Fock exchange in plane waves: a wrong attempt and its repair

Equation (W) below is wrong: it has 1/G² where 1/|k′−k+G|² belongs.

On the normalisation. Formulas are in Hartree atomic units. A periodic supercell of Nk cells, each of volume Ω, has volume V = NkΩ. Its orbitals are ψ_nk = exp(ik·r) u_nk/√V, where u is lattice periodic and |u|² averages to 1 over a cell. Both spins have the same orbitals and occupations 0 ≤ f ≤ 1; a closed shell has f = 0 or 1. Primes on f, u and ψ stand for the labels n′k′. Exchange couples equal spins, so the spin sum cancels the ½ of pair counting, and the energy per cell is

E_x = −(1/Nk) Σ f f′ ∫∫ P(r) P*(r′)/|r−r′| d³r d³r′, with P = ψ*ψ′. (1)

A bare Σ runs over n, k, n′, k′; r runs over V and r′ over all space. For a reciprocal lattice vector G, define

ρ(G) = (1/Ω) ∫_cell u* u′ exp(−iG·r) d³r.

On the model. Aluminium is represented by free electrons in an fcc cell, with an assumed lattice constant a = 4 Å and an assumed Z = 3 electrons per cell. All energies quoted are the model's. Here Ω = a³/4 and kF³ = 3π²Z/Ω. An orbital has u = exp(ig·r), with g a reciprocal lattice vector, and wave vector K = k+g. Fractional occupations come from convolving the Fermi sphere with a normalised Gaussian proportional to exp(−K²/s²), with an assumed s = 0.1 Å⁻¹:

f(K) = ½[erf((kF+K)/s) + erf((kF−K)/s)] + [s/(2√π K)] [exp(−(K+kF)²/s²) − exp(−(K−kF)²/s²)].

The 12×12×12 mesh is k = Σ_i (m_i+½) b_i/12, where the b_i are (2π/a)(−1, 1, 1) and its cyclic permutations. Each m_i takes 12 consecutive integer values, so the points fill a parallelepiped, the k cell.

The wrong attempt. The Bloch phase of P enters (1) together with its complex conjugate, so cancel it and keep u*u′/V. Expand this in G, replace the Coulomb potential by 4π/G², and discard G = 0 as though a neutralising background removed it:

E_w = −[4π/(Nk²Ω)] Σ f f′ Σ_(G≠0) |ρ(G)|²/G². (W, wrong)

In the model ρ(G) is 1 at G = g′−g and 0 elsewhere. With the weights w(g) = (1/Nk) Σ_k f(|k+g|), this becomes

E_w = −(4π/Ω) Σ_(g≠g′) w(g) w(g′)/|g′−g|².

For m_i = −6, …, 5 the wrong answer is −1.94 eV per cell.

The symptom. Replacing k′ by k′+G₀ and u′ by exp(−iG₀·r)u′, with G₀ a reciprocal lattice vector, leaves ψ′ and hence (1) unchanged. The coefficients shift:

ρ(G) → ρ(G+G₀). (2)

In (W) the numerators move while the denominators stay, so the energy depends on the labels. Taking m_i = 0, …, 11 describes the same orbitals with the same occupations, yet (W) now gives −2.37 eV instead of −1.94 eV.

The faulty line. It is "cancel it". The phase and its conjugate stand at different points, and their product is exp[i(k′−k)·(r−r′)]. This depends on the same separation as the Coulomb potential and so shifts its Fourier transform.

The mended derivation. Keep the phase:

P(r) = (1/V) Σ_G ρ(G) exp(iQ·r), with Q = k′−k+G.

By Poisson's equation, a wave exp(iQ·r) with Q ≠ 0 creates the potential (4π/Q²) exp(iQ·r). Waves of different G are orthogonal over V, so the double integral in (1) is (4π/V) Σ_G |ρ(G)|²/Q². Therefore

E_x = −[4π/(Nk²Ω)] Σ f f′ Σ_G |ρ(G)|²/|k′−k+G|². (3)

Under the relabelling (2), numerator and denominator both depend on G+G₀. Renaming the summation variable restores (3), as required.

On the umklapp phase. Suppose the k′ sum is written as a sum over q, with k+q = k′+G₀ and k′ folded back into the k cell. The denominator |q+G|² belongs with the periodic function at k+q, which is exp(−iG₀·r)u′. Using u′ without this phase gives ρ(G) the denominator |Q+G₀|² instead of Q². Take two plane waves separated by q = b₁/12 across a face of the k cell. They have Q = b₁/12 and G₀ = b₁, so their term comes out 13² times too small.

On Q = 0. With both points in the k cell, Q vanishes for k′ = k and G = 0, where orthonormality gives ρ = δ_nn′. The G = 0 terms with k′ ≠ k are finite, and (W) threw them away. To give the singular term a value, cut the Coulomb potential off at a radius Rc. Then 4π/Q² in (3) is replaced by

v(Q) = (4π/Q) ∫₀^Rc sin(Qr) dr = 4π(1 − cos QRc)/Q², with v(0) = 2πRc².

We choose Rc = L/3, where L is the shortest lattice vector of the supercell, here 12a/√2. The cut recedes to infinity as the mesh is refined.

On the cutoff. Let the orbitals contain waves with |k+G| ≤ Gmax, and let Ecut = Gmax²/2. Each Q in P is a difference of two such vectors. The triangle inequality gives |Q| ≤ 2Gmax, so pair densities extend to Q²/2 = 4Ecut. Let the grid for the fast Fourier transform (FFT) hold this sphere and have N_FFT points.

On the cost. The exchange operator X belonging to (1) acts as

Xψ(r) = −(1/V) Σ_(n′k′) f′ ψ′(r) Σ_G v(Q) ρ*(G) exp(−iQ·r).

Each ordered pair of orbitals takes one FFT to obtain ρ and one to return the potential to real space. Keep Nocc bands per k point, counting partly filled ones, and use no symmetry. Applying X to all of them then takes 2Nk²Nocc² transforms, a cost of order Nk²Nocc² N_FFT ln N_FFT. On this mesh Nk² = 2.99 × 10⁶.

On the mended value. For plane waves, (3) with the kernel v equals −Ω ∫ |γ_mesh(r)|²/r d³r over r < Rc, where γ_mesh(r) = (1/V) Σ_K f(K) exp(iK·r). Poisson summation writes γ_mesh as γ(r) plus images ±γ(|r+R|) at the nonzero supercell lattice vectors R. The signs come from the half-step shift of the mesh. By the convolution theorem,

γ(r) = [kF³/(2π²)] [(sin x − x cos x)/x³] exp(−s²r²/4), with x = kF r.

In the dense-mesh limit the images recede, leaving

E_∞ = −4πΩ ∫₀^∞ γ² r dr = −18.0 eV per cell.

For s → 0 this becomes −3ZkF/(4π) = −18.3 eV.

The inequality |sin x − x cos x| ≤ √(1+x²) gives γ a decreasing envelope. Let B(r) be the sum of that envelope over the distances |R| − r; it bounds the images inside the sphere. The mended energy on the 12×12×12 mesh therefore differs from E_∞ by at most

4πΩ [∫₀^Rc (2|γ|B + B²) r dr + ∫_Rc^∞ γ² r dr],

which is below 1.5 % of |E_∞|.

The size of the error. With the centred k cell, (W) lies 16.1 eV per cell above E_∞ and misses 89 % of the exchange energy. With m_i = 0, …, 11 it lies 15.7 eV above and misses 87 %. Both errors exceed the mesh bound more than tenfold.

Refining the mesh does not remove the error. In the second labelling, eight translated k cells meet at K = 0 and hold the occupied states, apart from the Gaussian tail. The b_i make tetrahedral angles, so two of these cells subtend 1/4 of the full solid angle each and the other six 1/12 each. Their weights tend to Z/8 and Z/24, which give E_w = −2.37 eV against the mended −18.0 eV.

The wrong energy stays a small fraction of the mended one over the whole range of fillings in the figure, which shows both dense-mesh limits against Z at a = 4 Å and s = 0.100 Å⁻¹. In the second labelling E_w grows in magnitude as Z², whereas E_∞ closely follows the sharp-sphere result −3ZkF/(4π), which is proportional to Z^(4/3). The smearing of the occupations moves the mended curve far less than the dropped phase does.

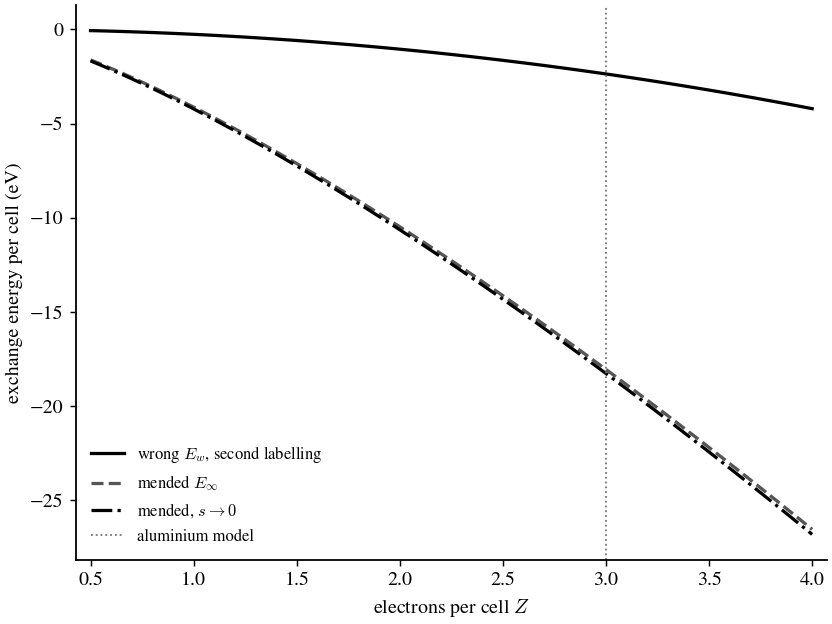

